# Spin–orbit mixing and the valence p electric field gradient

## Premises

I want the field gradient that an electron produces at a nucleus when its spinor has axial angular momentum $\Omega=1/2$ and is a mixture of $p_{1/2}$ and $p_{3/2}$. I work from five premises.

1. The nucleus sits at the origin, $z$ is the molecular axis, and the electron density is axially symmetric. The nucleus is a point charge $Ze$, with $e>0$ and $Z\le 83$, and carries a point quadrupole moment that I treat to first order.
2. The $p_{1/2}$ and $p_{3/2}$ spinors are normalised bound solutions of the Dirac equation in one central potential, the nuclear Coulomb potential plus a bounded screening term.
3. The valence state is a single determinant of orthonormal spinors, so the expectation value of a one-electron operator is a sum over the occupied spinors.
4. I define integrals of the gradient operator by removing a sphere of radius $r_0$ about the nucleus, integrating over angles, and then letting $r_0\to0$.
5. Spherical harmonics carry Condon–Shortley phases, and angular momenta are in units of $\hbar$.

## Step 1. The operator and the coupling constant

Let $\Phi$ be the electrostatic potential of the electrons, and let $q=\partial^2\Phi/\partial z'^2$ at the origin, where primes mark the field point. With the small sphere emptied of electrons, $\Phi$ obeys Laplace's equation there. Axial symmetry then makes the second derivatives along $x'$ and $y'$ both equal to $-q/2$, and the mixed derivatives zero.

The second-order term in the energy of the nuclear charge density $\rho_N$ is therefore

$$E_Q=\frac12\int\rho_N\left[qz'^2-\frac q2\,(x'^2+y'^2)\right]d^3r'=\frac q4\int\rho_N\,(3z'^2-r'^2)\,d^3r'.$$

For nuclear spin $I\ge1$, I define $eQ$ as the last integral in the state $M_I=I$. By the Wigner–Eckart theorem, the diagonal elements of this rank-two operator are proportional to $3M_I^2-I(I+1)$, which equals $I(2I-1)$ at $M_I=I$. For a fixed molecular axis this gives

$$E_Q(M_I)=eQq\,\frac{3M_I^2-I(I+1)}{4I(2I-1)},$$

so the frequency $eQq/h$ sets the scale of the splittings.

An electron at $\mathbf r$ contributes $-e/(4\pi\varepsilon_0|\mathbf r'-\mathbf r|)$ to $\Phi$. Differentiating twice with respect to $z'$ and setting $\mathbf r'=0$ gives $-(e/4\pi\varepsilon_0)(3z^2-r^2)/r^5$. With premise 3,

$$q=-\frac{e}{4\pi\varepsilon_0}\sum_{\text{occ}}g,\qquad g=\left\langle\frac{3\cos^2\theta-1}{r^3}\right\rangle. \tag{1}$$

The atomic unit of $q$ is $e/(4\pi\varepsilon_0a_0^3)=E_h/(ea_0^2)$, with $a_0$ the Bohr radius and $E_h$ the hartree. With $g$ in $a_0^{-3}$, equation (1) reads $q=-\sum g$ in atomic units. Measuring $Q$ in barns, $1\ \mathrm b=10^{-28}\ \mathrm m^2$, I obtain

$$\frac{eQq}{h}=K\,Q(\mathrm b)\,q(\mathrm{a.u.}),\qquad K=\frac{E_h\times1\ \mathrm b}{h\,a_0^2}, \tag{2}$$

and $K$ = 234.96 MHz.

## Step 2. The angular spinors and their phases

Two p spin-orbitals have $\Omega=1/2$: the $\sigma$ function $Y_{10}\uparrow$ and the $\pi$ function $Y_{11}\downarrow$. In this basis the operator $\mathbf l\cdot\mathbf s=l_zs_z+\tfrac12(l_+s_-+l_-s_+)$ is

$$\mathbf l\cdot\mathbf s=\begin{pmatrix}0&1/\sqrt2\\1/\sqrt2&-1/2\end{pmatrix}.$$

Its eigenvalues are $-1$ and $1/2$. Since $\mathbf l\cdot\mathbf s=\tfrac12[j(j+1)-2-\tfrac34]$, they belong to $j=1/2$ and $j=3/2$. I fix the phase of each eigenvector by making its $\sigma$ coefficient positive:

$$\chi_{1/2}=\sqrt{\tfrac13}\,Y_{10}\uparrow-\sqrt{\tfrac23}\,Y_{11}\downarrow,\qquad \chi_{3/2}=\sqrt{\tfrac23}\,Y_{10}\uparrow+\sqrt{\tfrac13}\,Y_{11}\downarrow. \tag{3}$$

Inserting $Y_{10}=\sqrt{3/4\pi}\,\cos\theta$ and $Y_{11}=-\sqrt{3/8\pi}\,\sin\theta\,e^{i\varphi}$ gives

$$\chi_{1/2}=\frac1{\sqrt{4\pi}}\begin{pmatrix}\cos\theta\\ \sin\theta\,e^{i\varphi}\end{pmatrix},\qquad \chi_{3/2}=\frac1{\sqrt{8\pi}}\begin{pmatrix}2\cos\theta\\-\sin\theta\,e^{i\varphi}\end{pmatrix}.$$

With $u=\cos\theta$, the three products I need are

$$\chi_{1/2}^\dagger\chi_{1/2}=\frac1{4\pi},\qquad \chi_{3/2}^\dagger\chi_{3/2}=\frac{1+3u^2}{8\pi},\qquad \chi_{1/2}^\dagger\chi_{3/2}=\frac{3u^2-1}{4\sqrt2\,\pi}. \tag{4}$$

The $p_{1/2}$ density is spherical, while the cross density has the same angular shape as the gradient operator.

## Step 3. The small components

In a central potential the four-component spinors have the form

$$\psi_j=\frac1r\begin{pmatrix}G_j(r)\,\chi_j\\ iF_j(r)\,\tilde\chi_j\end{pmatrix},\qquad \tilde\chi_j=-(\boldsymbol\sigma\cdot\hat{\mathbf r})\,\chi_j,$$

where $\boldsymbol\sigma$ denotes the Pauli matrices and $G_j$, $F_j$ are real. I take both large radial functions $G_j$ positive in their outermost lobe, which completes the phase convention.

The matrix $\boldsymbol\sigma\cdot\hat{\mathbf r}$ is Hermitian and its square is the unit matrix. Hence $\tilde\chi_j^\dagger\tilde\chi_{j'}=\chi_j^\dagger\chi_{j'}$ at every angle, and

$$\psi_j^\dagger\psi_{j'}=\frac{G_jG_{j'}+F_jF_{j'}}{r^2}\;\chi_j^\dagger\chi_{j'}.$$

The gradient operator multiplies all four components by the same function of position. Each of its matrix elements therefore factorises as $A(j,j')\,R(j,j')$, with

$$A(j,j')=2\pi\int_{-1}^1(3u^2-1)\,\chi_j^\dagger\chi_{j'}\,du,\qquad R(j,j')=\int_{r_0}^\infty\frac{G_jG_{j'}+F_jF_{j'}}{r^3}\,dr. \tag{5}$$

The small components change the radial integrals and leave the angular factors as they are.

## Step 4. The angular factors

I insert (4) into (5). The integrals of $1$, $u^2$ and $u^4$ from $-1$ to $1$ are $2$, $2/3$ and $2/5$, so

$$A(\tfrac12,\tfrac12)=\frac12\int_{-1}^1(3u^2-1)\,du=\frac12\,(2-2)=0,$$

$$A(\tfrac32,\tfrac32)=\frac14\int_{-1}^1(9u^4-1)\,du=\frac14\left(\frac{18}5-2\right)=\frac25,$$

$$A(\tfrac12,\tfrac32)=\frac1{2\sqrt2}\int_{-1}^1(3u^2-1)^2\,du=\frac1{2\sqrt2}\left(\frac{18}5-4+2\right)=\frac{2\sqrt2}5.$$

## Step 5. The radial integrals at the origin

I still have to show that the limit $r_0\to0$ exists. Near the nucleus the terms in $1/r$ dominate the radial Dirac equations, which become

$$G'=-\frac\kappa r\,G+\frac{Z\alpha}r\,F,\qquad F'=\frac\kappa r\,F-\frac{Z\alpha}r\,G.$$

Here $\alpha$ is the fine-structure constant, $\kappa=1$ for $p_{1/2}$, and $\kappa=-2$ for $p_{3/2}$. Substituting $G=G_0r^\gamma$ and $F=F_0r^\gamma$ gives $(\gamma+\kappa)G_0=Z\alpha F_0$ and $(\gamma-\kappa)F_0=-Z\alpha G_0$. A nonzero solution requires $\gamma^2=\kappa^2-(Z\alpha)^2$, and the regular solution has the positive root.

The integrand of $R(j,j')$ is thus of order $r^{\gamma_j+\gamma_{j'}-3}$, and the integral converges if $\gamma_j+\gamma_{j'}>2$. At $Z$ = 83 the exponents are $\gamma_{1/2}$ = 0.796 and $\gamma_{3/2}$ = 1.91, with sum 2.70. Both exponents grow as $Z$ decreases, so $R(\tfrac12,\tfrac32)$ and $R(\tfrac32,\tfrac32)$ converge throughout the range of premise 1.

The integral $R(\tfrac12,\tfrac12)$ diverges as $r_0\to0$, because $\gamma_{1/2}<1$. Its angular factor vanishes at every $r_0$, so by premise 4 it contributes nothing.

## Step 6. The result

For $\psi=a\,\psi_{1/2}+b\,\psi_{3/2}$ with real $a$ and $b$, the diagonal elements enter with weights $a^2$ and $b^2$, and the off-diagonal element with weight $2ab$. Under premises 1–5,

$$\boxed{\,g(a,b)=\frac25\,b^2\,R(\tfrac32,\tfrac32)+\frac{4\sqrt2}5\,ab\,R(\tfrac12,\tfrac32)\,} \tag{6}$$

For complex coefficients, $b^2$ becomes $|b|^2$ and $ab$ becomes $\mathrm{Re}(a^*b)$. Time reversal leaves the density unchanged, so the Kramers partner with $\Omega=-1/2$ has the same $g$.

From here I abbreviate $R_{33}=R(\tfrac32,\tfrac32)$ and $R_{13}=R(\tfrac12,\tfrac32)$. If I drop the small components and give both spinors one radial function, both integrals reduce to $R_0=\langle r^{-3}\rangle$. Inverting (3) supplies the coefficients of the $\sigma$ and $\pi$ combinations, and (6) gives:

| Spinor | $a$ | $b$ | $g$ | $g$ for one radial function |
|---|---|---|---|---|
| $p_{1/2}$ | $1$ | $0$ | $0$ | $0$ |
| $p_{3/2}$ | $0$ | $1$ | $\frac25R_{33}$ | $\frac25R_0$ |
| $\sigma$ | $\sqrt{1/3}$ | $\sqrt{2/3}$ | $\frac4{15}R_{33}+\frac8{15}R_{13}$ | $\frac45R_0$ |
| $\pi$ | $-\sqrt{2/3}$ | $\sqrt{1/3}$ | $\frac2{15}R_{33}-\frac8{15}R_{13}$ | $-\frac25R_0$ |

I check the sign of the cross term by averaging $3u^2-1$ directly over $|Y_{10}|^2$ and $|Y_{11}|^2$:

$$\frac32\int_{-1}^1u^2(3u^2-1)\,du=\frac45,\qquad \frac34\int_{-1}^1(1-u^2)(3u^2-1)\,du=-\frac25.$$

Both agree with the last column. The second integral also covers the $p_{3/2}$ spinor with $\Omega=3/2$, whose angular part is $Y_{11}\uparrow$. That spinor has $g=-\tfrac25R_{33}$, which cancels the $\Omega=1/2$ value, so a filled $p_{3/2}$ subshell gives no gradient.

Two consequences follow from (6). First, as spin–orbit coupling turns a $\sigma$ or $\pi$ spinor into $p_{1/2}$, its gradient goes to zero, and near that limit it is linear in the remaining amplitude $b$. Second, the populations $a^2$ and $b^2$ do not determine the gradient, since the cross term depends on the relative sign of $a$ and $b$.

## Numerical illustration: a valence model of ²⁰⁹BiH

I model BiH with four independent electrons, three from the bismuth 6p shell and one from hydrogen. The $\Omega=1/2$ basis consists of $\psi_{1/2}$, $\psi_{3/2}$ and a hydrogen $1s\uparrow$ function, taken as orthonormal. I define the valence p gradient $q_p$ as the part of (1) that comes from matrix elements between the bismuth p spinors. Equation (6) does not require $a^2+b^2=1$, so it applies to the bismuth part of each molecular spinor.

I place the $p_{1/2}$ level at $-2\Delta/3$ and the $p_{3/2}$ level at $\Delta/3$, so that their splitting is $\Delta$ and their degeneracy-weighted mean is zero. The hydrogen level lies at $\varepsilon_H$. It couples to the $\sigma$ part of each p spinor with one matrix element $t$, and the $\sigma$ coefficients in (3) then give

$$H=\begin{pmatrix}-2\Delta/3&0&t/\sqrt3\\0&\Delta/3&t\sqrt{2/3}\\t/\sqrt3&t\sqrt{2/3}&\varepsilon_H\end{pmatrix}.$$

For an eigenvalue $E_k$ with normalised eigenvector $(a_k,b_k,d_k)$ and $d_k>0$, the first two rows yield

$$\frac{a_k}{d_k}=\frac{t/\sqrt3}{E_k+2\Delta/3},\qquad \frac{b_k}{d_k}=\frac{t\sqrt{2/3}}{E_k-\Delta/3}.$$

For $\Delta>0$ and $t\ne0$, Cauchy's interlacing theorem orders the levels as $E_1<-2\Delta/3<E_2<\Delta/3<E_3$. The $\Omega=\pm3/2$ spinors have no hydrogen partner and stay at $\Delta/3$. The four electrons therefore fill the Kramers pairs $k=1$ and $k=2$.

The eigenvectors form an orthogonal matrix, so $\sum_kb_k^2=1$ and $\sum_ka_kb_k=0$ over all three. This lets me write the occupied sum through the empty spinor, in atomic units:

$$q_p=-2\,(g_1+g_2)=-\frac45\,(1-b_3^2)\,R_{33}+\frac{8\sqrt2}5\,a_3b_3\,R_{13}. \tag{7}$$

As a reference without spin–orbit coupling I set $\Delta=0$ and $R_{13}=R_{33}$. Two electrons then occupy $\pi$ functions, each with $g=-\tfrac25R_{33}$ whichever $\Omega$ it has. The other two occupy the lower eigenvector of the two-level $\sigma$–hydrogen problem, whose $\sigma$ weight is $w=\tfrac12\left[1+\varepsilon_H/\sqrt{\varepsilon_H^2+4t^2}\right]$. Hence

$$q_p^{(0)}=-2\left(\frac45\,w-\frac25\right)R_{33}=-\frac45\,\frac{\varepsilon_H}{\sqrt{\varepsilon_H^2+4t^2}}\,R_{33}. \tag{8}$$

All six parameters are assumed round values, so the numbers below belong to the model: $\Delta$ = 2 eV, $t$ = −3 eV, $\varepsilon_H$ = −1 eV, $R_{33}$ = 15 $a_0^{-3}$, $R_{13}$ = 20 $a_0^{-3}$ and $Q$ = −0.4 b. Diagonalising $H$ and applying (6) gives:

| $k$ | $E_k$ (eV) | $a_k$ | $b_k$ | $d_k$ | $g_k$ ($a_0^{-3}$) |
|---|---|---|---|---|---|
| 1, occupied | -3.67 | 0.542 | 0.413 | 0.731 | 6.10 |
| 2, occupied | -0.70 | -0.797 | 0.527 | 0.293 | -7.85 |
| 3, empty | 2.70 | -0.264 | -0.742 | 0.616 | 7.75 |

The occupied spinors have opposite signs of $ab$, and their contributions partly cancel. To separate the change in the coefficients from the change in the radial integrals, I switch them on in turn, using (8), (7) and (2):

| Case | $q_p$ (a.u.) | $eQq_p/h$ (MHz) |
|---|---|---|
| $\Delta=0$, $R_{13}$ set equal to $R_{33}$ | 1.97 | -185 |
| Assumed $\Delta$, $R_{13}$ set equal to $R_{33}$ | 1.28 | -120 |
| Assumed $\Delta$ and $R_{13}$ | 3.50 | -329 |

In the limit $\Delta\to0^+$, the occupied pair $k=2$ becomes the $\pi$ pair with $\Omega=\pm1/2$. Relative to this limit, the assumed splitting $\Delta$ raises the $p_{1/2}$ population from $2(w+2)/3$ = 1.61 to $2(1-a_3^2)$ = 1.86 electrons, and at equal radial integrals it lowers the gradient. The larger assumed $R_{13}$ then strengthens the cross term and lifts the gradient above the reference value.

In the last row, the population term of (7) is -5.39 a.u. and the cross term is 8.89 a.u., so populations alone would give the opposite sign of $q_p$. With both terms, the model's valence p gradient at ²⁰⁹Bi is 3.50 a.u., and its coupling constant is $eQq_p/h$ = -329 MHz.

The positive cross term outweighs the negative population term over the whole plotted range of $\Delta$, so populations alone give the wrong sign of $q_p$ throughout. I plot the two terms of (7) and their sum at fixed $t$ = −3 eV, $\varepsilon_H$ = −1 eV, $R_{33}$ = 15 $a_0^{-3}$ and $R_{13}$ = 20 $a_0^{-3}$. Both terms shrink in magnitude as the splitting grows, but the cross term shrinks faster, so $q_p$ falls.

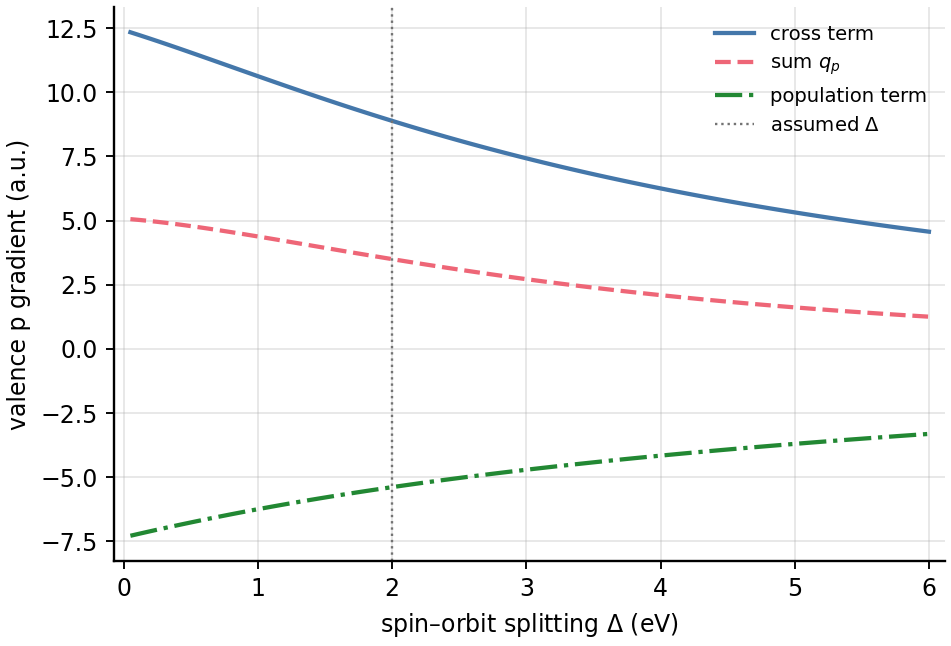

